# Optimum stage number of a distributed amplifier

## Statement

A distributed amplifier consists of $N$ identical transistors whose gates tap an input line and whose drains feed an output line. Let the gate line and the drain line attenuate by $A_g>0$ and $A_d>0$ nepers per section at the operating frequency, and let their phase shifts per section be equal. Write $\delta=A_g-A_d$. Under the premises listed below, the following results hold.

**Gain.** The transducer power gain is

$$G(N)=G_0\,S(N)^2,\qquad G_0=\frac{|g_m|^2Z_gZ_d}{4},\qquad S(N)=\frac{e^{-NA_d}-e^{-NA_g}}{2\sinh(\delta/2)}, \tag{1}$$

where $g_m$ is the transconductance of one transistor and $Z_g$, $Z_d$ are the characteristic impedances of the lines. For $A_g=A_d=A$ the last factor is $S(N)=Ne^{-NA}$.

**Optimum.** Regarded as a function of a real variable $N>0$, the gain has a single maximum, at

$$N_*=\frac{\ln(A_d/A_g)}{A_d-A_g}=\frac{\ln(A_g/A_d)}{\delta}. \tag{2}$$

This expression is symmetric in the two attenuations and tends to $1/A$ when both tend to $A$.

**Maximum gain.** The gain at that point is

$$G(N_*)=G_0\left[\frac{\delta}{2\sinh(\delta/2)}\right]^2\frac{e^{-N_*(A_g+A_d)}}{A_gA_d}\;\le\;\frac{G_0}{e^2A_gA_d}. \tag{3}$$

**Whole number of stages.** The best whole number is the smallest integer that is not less than

$$N_c=\frac{1}{\delta}\,\ln\frac{1-e^{-A_g}}{1-e^{-A_d}}, \tag{4}$$

with $N_c=1/(e^A-1)$ for equal attenuations. This integer differs from $N_*$ by less than one.

## Premises and conventions

Signals are sinusoidal at one angular frequency $\omega$, with time dependence $e^{j\omega t}$, and phasors denote peak values. A wave of voltage amplitude $V$ on a line of real characteristic impedance $Z$ carries the power $|V|^2/(2Z)$. An attenuation of $A$ nepers multiplies the amplitude by $e^{-A}$.

1. **Linear, unilateral transistors.** Each transistor draws from the drain line a current $g_m$ times the gate-line voltage at its tap. The drain voltage does not act back on the gate line, and there is no other coupling between the lines.
2. **Uniform loaded lines.** The input and output admittances of the transistors, including their losses, are absorbed into the constants of the two lines. Each loaded line is treated as uniform, with a real characteristic impedance, $Z_g$ or $Z_d$, and a propagation constant per section, $\gamma_g=A_g+j\beta_g$ or $\gamma_d=A_d+j\beta_d$.
3. **Geometry and terminations.** Each line is $N$ sections long and is terminated at both ends in its characteristic impedance. Position $x$ is counted in sections. The generator drives the gate line at $x=0$, the load terminates the drain line at $x=N$, and transistor $k$ is connected to both lines at $x_k=k-\tfrac12$, for $k=1,\dots,N$.
4. **Synchronism.** The phase shifts per section are equal: $\beta_g=\beta_d=\beta$.
5. **Fixed sections.** The quantities $g_m$, $Z_g$, $Z_d$, $\gamma_g$ and $\gamma_d$ do not depend on $N$. Amplifiers with different $N$ are thus built from the same transistor and are compared at the same frequency.

## Proof

### Step 1. Voltages on the gate line

The gate line is matched at its far end and receives no signal from the drain line, so it carries a single forward wave. If $V_{\mathrm{in}}$ is the voltage at $x=0$, the voltage at tap $k$ is

$$V_k=V_{\mathrm{in}}\,e^{-(k-1/2)\gamma_g}.$$

The input impedance of the line is $Z_g$ and equals the generator impedance. The power entering the line is therefore the available power of the generator,

$$P_{\mathrm{av}}=\frac{|V_{\mathrm{in}}|^2}{2Z_g}.$$

### Step 2. Waves on the drain line

By linearity, the drain-line voltage is the sum of the voltages produced by the $N$ current sources acting one at a time. Source $k$ sees a matched line to its left and another to its right. The voltage is continuous at the tap, so the two outgoing waves have the same amplitude $U_k$, and each carries a current $U_k/Z_d$ away from the tap. Kirchhoff's current law gives

$$\frac{2U_k}{Z_d}+g_mV_k=0,\qquad U_k=-\frac{g_mZ_d}{2}\,V_k.$$

The backward wave is absorbed in the termination at $x=0$. The forward wave travels $N-x_k=N-k+\tfrac12$ sections to the load. Adding the forward waves gives

$$V_{\mathrm{out}}=-\frac{g_mZ_d}{2}\,V_{\mathrm{in}}\,\Sigma_N,\qquad \Sigma_N=\sum_{k=1}^{N}e^{-(k-1/2)\gamma_g-(N-k+1/2)\gamma_d}.$$

The load receives the power $P_{\mathrm{out}}=|V_{\mathrm{out}}|^2/(2Z_d)$. The transducer gain, defined as $P_{\mathrm{out}}/P_{\mathrm{av}}$, is then

$$G=\frac{Z_g}{Z_d}\,\frac{|g_m|^2Z_d^2}{4}\,|\Sigma_N|^2=G_0\,|\Sigma_N|^2.$$

### Step 3. Summation for synchronised phases

Term $k$ of $\Sigma_N$ has the phase $-N\beta_d-(k-\tfrac12)(\beta_g-\beta_d)$. Under premise 4 every term has the same phase, $-N\beta$, so $|\Sigma_N|$ equals the sum of the moduli:

$$S(N)=\sum_{k=1}^{N}e^{-(k-1/2)A_g-(N-k+1/2)A_d}=e^{-NA_d}\sum_{k=1}^{N}e^{-(k-1/2)\delta}. \tag{5}$$

By the triangle inequality, no other choice of the two phase shifts gives a larger $|\Sigma_N|$ at the same attenuations.

For $\delta\ne0$ the last sum is a geometric series with first term $e^{-\delta/2}$ and ratio $e^{-\delta}$. Hence

$$S(N)=e^{-NA_d}\,e^{-\delta/2}\,\frac{1-e^{-N\delta}}{1-e^{-\delta}}=\frac{e^{-NA_d}-e^{-NA_g}}{e^{\delta/2}-e^{-\delta/2}},$$

which proves (1). For $\delta=0$ each of the $N$ terms equals $e^{-NA}$, and $S(N)=Ne^{-NA}$.

### Step 4. Position of the maximum

Formula (1) defines $S$ for every real $N>0$. Its numerator and denominator both have the sign of $\delta$, so $S$ is positive. Since $G_0$ does not depend on $N$, the gain is greatest where $S$ is greatest. For $\delta\neq0$, differentiation gives

$$\frac{dS}{dN}=\frac{A_ge^{-NA_g}-A_de^{-NA_d}}{2\sinh(\delta/2)}.$$

The derivative vanishes when

$$A_ge^{-NA_g}=A_de^{-NA_d}, \tag{6}$$

that is, when $e^{N\delta}=A_g/A_d$. Taking the logarithm gives (2). The root is positive because $\ln(A_g/A_d)$ and $\delta$ have the same sign.

To establish that the root is a maximum, substitute $A_g=A_de^{N_*\delta}$ for the prefactor in the first term of the derivative:

$$\frac{dS}{dN}=A_de^{-NA_d}\;\frac{e^{(N_*-N)\delta}-1}{2\sinh(\delta/2)}.$$

For either sign of $\delta$, the fraction has the sign of $N_*-N$. Thus $S$ rises for $N<N_*$ and falls for $N>N_*$, and $N_*$ is the single maximum.

A finite optimum requires loss in both lines. If $A_d=0$ and $A_g>0$, the derivative is proportional to $e^{-NA_g}$ and is positive for every $N$; the same holds with the lines interchanged. If both lines are lossless, $G=G_0N^2$.

### Step 5. Equal attenuations and bounds

For $A_g=A_d=A$ the derivative of $Ne^{-NA}$ is $(1-NA)e^{-NA}$, which changes from positive to negative at $N=1/A$.

To connect this case with (2), introduce $\bar A=\sqrt{A_gA_d}$ and $u=\tfrac12\ln(A_g/A_d)$. Then $A_g=\bar Ae^{u}$ and $A_d=\bar Ae^{-u}$, so that $\delta=2\bar A\sinh u$ and $A_g+A_d=2\bar A\cosh u$. Formula (2) becomes

$$N_*=\frac{1}{\bar A}\,\frac{u}{\sinh u}=\frac{2}{A_g+A_d}\,\frac{u}{\tanh u}.$$

When both attenuations tend to $A$, $u\to0$ and $u/\sinh u\to1$, so $N_*\to1/A$. The inequalities $\tanh|u|\le|u|\le\sinh|u|$ further give

$$\frac{2}{A_g+A_d}\le N_*\le\frac{1}{\sqrt{A_gA_d}}. \tag{7}$$

The optimum therefore lies between the reciprocals of the arithmetic and geometric means of the attenuations.

### Step 6. Gain at the maximum

By (6), $e^{-N_*A_g}=(A_d/A_g)\,e^{-N_*A_d}$. The numerator of $S(N_*)$ can consequently be written in two ways:

$$e^{-N_*A_d}-e^{-N_*A_g}=\frac{\delta}{A_g}\,e^{-N_*A_d}=\frac{\delta}{A_d}\,e^{-N_*A_g}.$$

Its square is the product of these two forms, $\delta^2e^{-N_*(A_g+A_d)}/(A_gA_d)$. Insertion into (1) gives the equality in (3).

The bracket in (3) is at most 1, because $|\delta/2|\le\sinh|\delta/2|$. The exponential is at most $e^{-2}$, because $N_*(A_g+A_d)\ge2$ by (7). This proves the inequality in (3), which caps the gain for every number of stages. For equal attenuations, $S(1/A)=1/(eA)$ and the bound is reached at $N_*$.

### Step 7. The best integer

Separating the last term of the sum (5) for $N+1$ stages gives

$$S(N+1)-S(N)=e^{-(N+1/2)A_g-A_d/2}-\left(1-e^{-A_d}\right)S(N). \tag{8}$$

The first term on the right is the contribution of the added transistor, whose drive has been attenuated along the gate line. The second is the amount that the added drain section removes from the signal of the first $N$ transistors. A further stage raises the gain when the first term exceeds the second.

With the closed form (1) and the definition (4), the same difference is

$$\begin{aligned}S(N+1)-S(N)&=\frac{(1-e^{-A_g})\,e^{-NA_g}-(1-e^{-A_d})\,e^{-NA_d}}{2\sinh(\delta/2)}\\[4pt]&=\left(1-e^{-A_d}\right)e^{-NA_d}\;\frac{e^{(N_c-N)\delta}-1}{2\sinh(\delta/2)}.\end{aligned}$$

It has the sign of $N_c-N$. For equal attenuations the difference is $e^{-NA}(1-e^{-A})(N_c-N)$ with $N_c=1/(e^A-1)$, and the same rule holds. In both cases $N_c$ is positive.

Adding a stage thus raises the gain while $N<N_c$ and lowers it once $N>N_c$. The best whole number is the smallest integer not less than $N_c$. If $N_c$ is itself an integer, $N_c$ and $N_c+1$ stages give the same gain.

Finally, $S(N_c+1)=S(N_c)$ for the function of real $N$. By Rolle's theorem its derivative vanishes between these two points, so $N_c<N_*<N_c+1$. The best integer is at least $N_c$ and less than $N_c+1$, and it therefore differs from $N_*$ by less than one.

## Numerical illustration

Consider a GaN distributed amplifier at 18 GHz, modelled by premises 1 to 5, with the given attenuations $A_g$ = 0.3 Np and $A_d$ = 0.08 Np per section. The transconductance $|g_m|$ = 50 mS and the impedances $Z_g$ = 50 Ω and $Z_d$ = 50 Ω are assumed parameters of the model. They set $G_0$ = 1.56, so the absolute gains below are the model's; they do not enter $N_*$ or $N_c$.

The attenuations differ by $\delta$ = 0.22 Np, and $\ln(A_g/A_d)$ = 1.322. Formula (2) gives $N_*$ = 6.01, between the bounds 5.26 and 6.45 of (7). Formula (4) gives $N_c$ = 5.52, so the best whole number of stages is 6. The gains from (1) are:

| $N$ | $S(N)$ | $G$ | $10\log_{10}G$ (dB) |
|---|---|---|---|
| 1 | 0.827 | 1.07 | 0.29 |
| 2 | 1.376 | 2.96 | 4.71 |
| 4 | 1.928 | 5.81 | 7.64 |
| 5 | 2.029 | 6.43 | 8.08 |
| 6 | 2.057 | 6.61 | 8.20 |
| 7 | 2.036 | 6.47 | 8.11 |
| 8 | 1.980 | 6.13 | 7.87 |
| 12 | 1.613 | 4.07 | 6.09 |

In the balance (8), the sixth transistor adds 0.185 to $S$ while its drain section removes 0.156, a net increase. A seventh would add 0.137 and remove 0.158, a net decrease. The model amplifier therefore reaches its greatest gain, 8.20 dB, with six stages, below the upper bound of 9.45 dB set by (3).

The number of stages $N$ is varied in the plot of the gain (1), with $G_0$ = 1.56, $A_g$ = 0.3 Np and $A_d$ = 0.08 Np held fixed. The maximum at $N_*$ = 6.01 is broad: five stages give only 0.12 dB less than six, and seven only 0.09 dB less. The second curve, for two lines with the same attenuation $\sqrt{A_gA_d}$ = 0.155 Np per section, has the same upper bound (3) and reaches it at $N$ = 6.45.

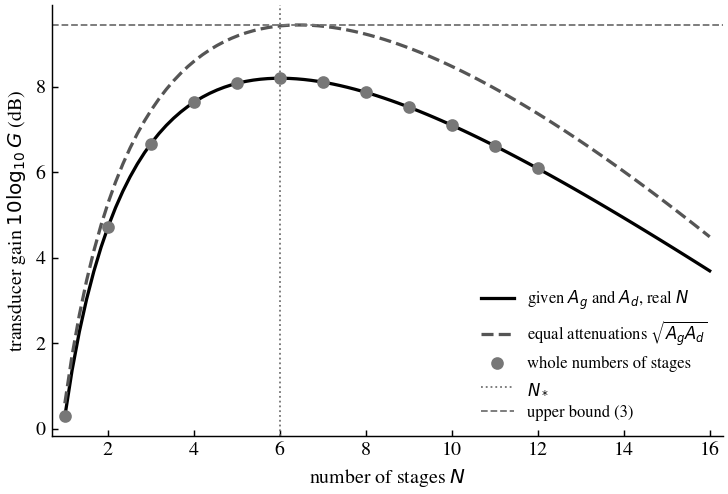

